# Two-step breakthrough of a carbon bed: how much capacity is used, and how large is the coarse region?

## Question

I am working on an exercise about a dry-bed abatement cartridge. A cylindrical carbon bed, 20 cm in diameter and 30 cm long, receives $Q$ = 20 L/min of nitrogen carrying a contaminant from etch exhaust at $c_0$ = 0.20 mol/m³, both taken at bed conditions. The granules have segregated into a coarse and a fine region, each running from inlet to outlet.

The outlet concentration rises in two steps. It is zero until $t_1$, stays at a fraction $y$ of the inlet value until $t_2$, and then reaches the inlet value. The readings are made up for the exercise and rounded:

| Reading | Value | Standard uncertainty |
|---|---|---|
| First step, $t_1$ | 520 min | 10 min |
| Plateau, $y$ | 0.30 | 0.02 |
| Second step, $t_2$ | 1180 min | 20 min |

The feed rate $c_0Q$ has a standard uncertainty of 2 %. All four errors are independent, and the bed dimensions count as error-free.

I am given neither the capacity of the carbon nor the granule sizes. Can I still find what fraction of the capacity is used at first breakthrough, how much of the bed is coarse, and how much coarser it is? How do the errors carry through? And could the run have been stopped on the plateau?

## Answer

The three readings determine three parameters of a parallel-path model. We first calculate the outlet curve from the model and then invert it.

### Premises

1. The bed has length $L$ and cross-section $A$. It consists of parallel paths of that same length, which exchange no gas. Path $i$ occupies a fraction $a_i$ of the cross-section.
2. The flow is steady and isothermal, the gas density is constant, and the contaminant is dilute. Each path then has a constant superficial velocity $u_i$, defined as its volume flow divided by its whole cross-section, granules included.
3. The bed starts clean, and each path has a sharp front. Ahead of it there is no contaminant. Behind it the gas has concentration $c_0$ and the bed holds an amount $q$ per unit bed volume, counting both the adsorbed contaminant and that in the voids.
4. The capacity $q$ is the same in every path.
5. The streams mix before the analyser, with no delay.

### Why the bed breaks through early

The mean velocity is

$$\bar u=\frac QA=\sum_i a_iu_i .$$

In a time $dt$, path $i$ receives $c_0u_i\,dt$ of contaminant per unit area. This loads a further length $dz_i$, so $q\,dz_i=c_0u_i\,dt$. The position of the front and its arrival time at the outlet are therefore

$$z_i=\frac{c_0u_i}{q}\,t,\qquad \tau_i=\frac{qL}{c_0u_i}.$$

Define the stoichiometric time $t_s$ as the time in which the feed delivers the total capacity of the bed:

$$t_s=\frac{qAL}{c_0Q}=\frac{qL}{c_0\bar u}.$$

Then $\tau_i=t_s\bar u/u_i$. The fastest path breaks through first, at

$$\boxed{t_1=t_s\,\frac{\bar u}{u_{\max}}}$$

At that moment each front stands at $z_i=Lu_i/u_{\max}$, so the fraction of the capacity in use is

$$\boxed{\eta=\sum_i a_i\frac{z_i}{L}=\frac{\bar u}{u_{\max}}=\frac{t_1}{t_s}}$$

A weighted mean of unequal velocities is smaller than the largest of them. Unequal velocities thus give $t_1<t_s$ and leave unused carbon in the slower paths.

### Two regions

Let the coarse region occupy the area fraction $f$, and write $r=u_c/u_f$ for the ratio of the coarse to the fine region's velocity. To relate $r$ to the granule diameters $d_c$ and $d_f$, add the premises of creeping flow and of equal void fraction $\varepsilon$ and granule shape in both regions. The Kozeny–Carman law then reads

$$u_i=C\,\frac{\varepsilon^3d_i^2}{(1-\varepsilon)^2}\,\frac{\Delta p}{\mu L},$$

with $\mu$ the viscosity and $C$ a shape constant. Both regions have the same pressure drop $\Delta p$, so $r=(d_c/d_f)^2>1$. The first step belongs to the coarse region.

Between the steps, the coarse region passes gas at $c_0$ and the fine region passes clean gas. The plateau is therefore the coarse region's share of the flow. With $\bar u=fu_c+(1-f)u_f$, the model predicts

$$t_1=t_s\frac{\bar u}{u_c},\qquad t_2=t_s\frac{\bar u}{u_f},\qquad y=\frac{fu_c}{\bar u}.$$

### Inverting the readings

Since $1-y=(1-f)u_f/\bar u$, the velocities cancel in two products:

$$y\,t_1=f\,t_s,\qquad (1-y)\,t_2=(1-f)\,t_s .$$

Their sum gives $t_s$, the first of them then gives $f$, and the ratio of the step times gives $r$:

$$t_s=y\,t_1+(1-y)\,t_2,\qquad f=\frac{y\,t_1}{t_s},\qquad r=\frac{t_2}{t_1}.$$

The expression for $t_s$ is the area between the normalised outlet curve and the level 1. Any readings with $0<t_1<t_2$ and $0<y<1$ give one solution, and it has $0<f<1$ and $r>1$. The remaining quantities follow from

$$\eta=\frac{t_1}{t_s},\qquad \frac{d_c}{d_f}=\sqrt{\frac{t_2}{t_1}},\qquad q=\frac{c_0Q\,t_s}{AL}.$$

### Carrying the errors through

We work to first order in the errors $\delta t_1$, $\delta t_2$ and $\delta y$. Differentiating the expression for $t_s$ and inserting the two products above gives

$$\frac{\delta t_s}{t_s}=f\,\frac{\delta t_1}{t_1}+(1-f)\frac{\delta t_2}{t_2}-\frac{t_2-t_1}{t_s}\,\delta y .$$

The reading $t_1$ enters both the numerator and the denominator of $\eta$, so its two contributions must be combined before squaring. Subtracting the last equation from $\delta t_1/t_1$ gives

$$\frac{\delta\eta}{\eta}=(1-f)\left(\frac{\delta t_1}{t_1}-\frac{\delta t_2}{t_2}\right)+\frac{t_2-t_1}{t_s}\,\delta y .$$

For $f$, divide the two products to get $f/(1-f)=y\,t_1/[(1-y)\,t_2]$, and differentiate the logarithm:

$$\frac{\delta f}{f}=(1-f)\left(\frac{\delta t_1}{t_1}-\frac{\delta t_2}{t_2}+\frac{\delta y}{y(1-y)}\right).$$

The diameter ratio does not contain $y$:

$$\frac{\delta(d_c/d_f)}{d_c/d_f}=\frac12\left(\frac{\delta t_2}{t_2}-\frac{\delta t_1}{t_1}\right).$$

Because the reading errors are independent, their contributions add in quadrature. Their magnitudes, as relative standard uncertainties in percent, are:

| Quantity | From $t_1$ | From $t_2$ | From $y$ | Combined |
|---|---|---|---|---|
| $t_s$ | 0.3 | 1.4 | 1.3 | 2.0 |
| $\eta$ | 1.6 | 1.4 | 1.3 | 2.5 |
| $f$ | 1.6 | 1.4 | 8.0 | 8.3 |
| $d_c/d_f$ | 1.0 | 0.8 | 0 | 1.3 |

For $q$, the relative uncertainty of the feed rate adds in quadrature to that of $t_s$, giving 2.8 %.

### Results for the model bed

| Quantity | Inferred value |
|---|---|
| Stoichiometric time $t_s$ | (982 ± 19) min |
| Capacity $q$ | (417 ± 12) mol/m³ |
| Fraction used at first breakthrough, $\eta$ | 0.530 ± 0.013 |
| Coarse area fraction $f$ | 0.159 ± 0.013 |
| Diameter ratio $d_c/d_f$ | 1.506 ± 0.019 |

The coarse region takes up 16 % of the cross-section but carries 30 % of the flow, at 2.27 times the velocity in the fine region. When it breaks through, the front in the fine region has covered $1/r$ = 44 % of the length. With uniform flow, the same capacity would last 462 min longer.

The plateau reading supplies 93 % of the variance of $f$, so it is the reading to improve if you want the size of the coarse region more precisely.

### Could the run stop on the plateau?

Not if you want $\eta$ from this curve. In terms of $y$ and $r$,

$$\eta=\frac{1}{y+(1-y)\,r}.$$

With $t_1$ and $y$ fixed, $\eta$ falls from 1 towards 0 as $r=t_2/t_1$ grows from 1 without limit. Stopping on the plateau at a time $t_e$ establishes $t_2>t_e$, which gives the upper bound $\eta<1/[y+(1-y)\,t_e/t_1]$ and leaves the value undetermined.

The second-step time $t_2$ is varied in the plot of $\eta$, with $t_1$ = 520 min held fixed, for the measured plateau $y$ = 0.30 and for plateaus half and twice as high. Each curve starts at $\eta=1$ and keeps falling, so a run stopped at $t_e$ shows only that $\eta$ lies below the curve's height at that time. It takes the reading $t_2$ = 1180 min to single out $\eta$ = 0.530 on the curve for the measured plateau.

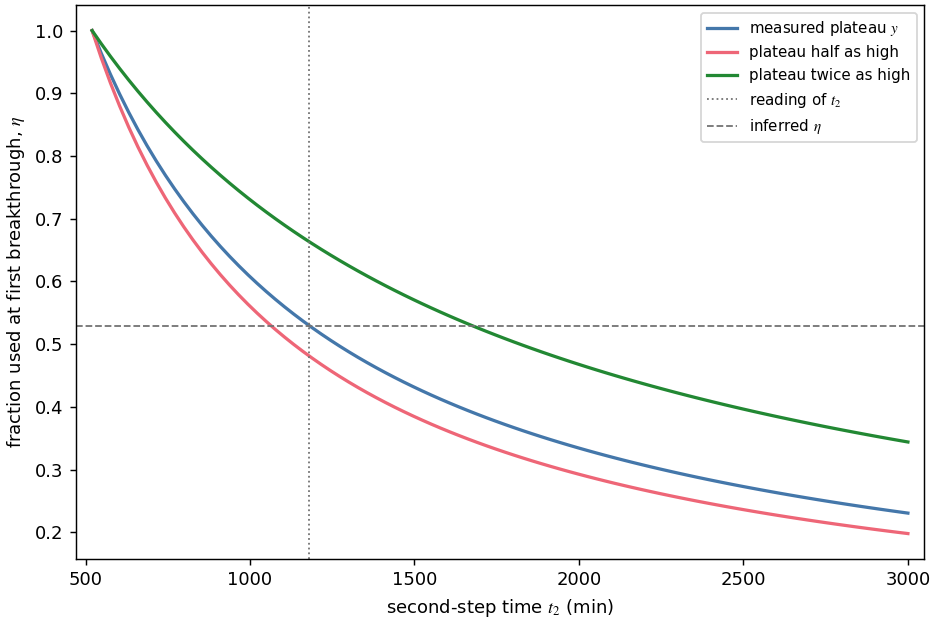

### Which results depend on equal capacities?

Drop premise 4 and let the regions have capacities $q_c$ and $q_f$ in the ratio $\kappa=q_c/q_f$, with the coarse region still breaking through first. Each arrival time now contains its own capacity, and the two products become

$$y\,t_1=\frac{f\,q_cL}{c_0\bar u},\qquad (1-y)\,t_2=\frac{(1-f)\,q_fL}{c_0\bar u}.$$

Their sum is still the total capacity divided by the feed rate. All the feed up to $t_1$ is still retained. Hence the inferred $t_s$ and $\eta=t_1/t_s$ keep their values, and the inferred $q$ becomes the volume average. The other two results change:

$$\frac{f}{1-f}=\frac{y\,t_1}{\kappa\,(1-y)\,t_2},\qquad \frac{d_c}{d_f}=\sqrt{\kappa\,\frac{t_2}{t_1}}.$$

An assumed $\kappa$ = 0.9 reproduces the same three readings with $f$ = 0.173 and $d_c/d_f$ = 1.429. This moves the diameter ratio by more than three of its standard uncertainties. The outlet curve thus fixes the used fraction without knowledge of $\kappa$, while the coarse area fraction and the diameter ratio require $\kappa$ as a premise or as a separate measurement.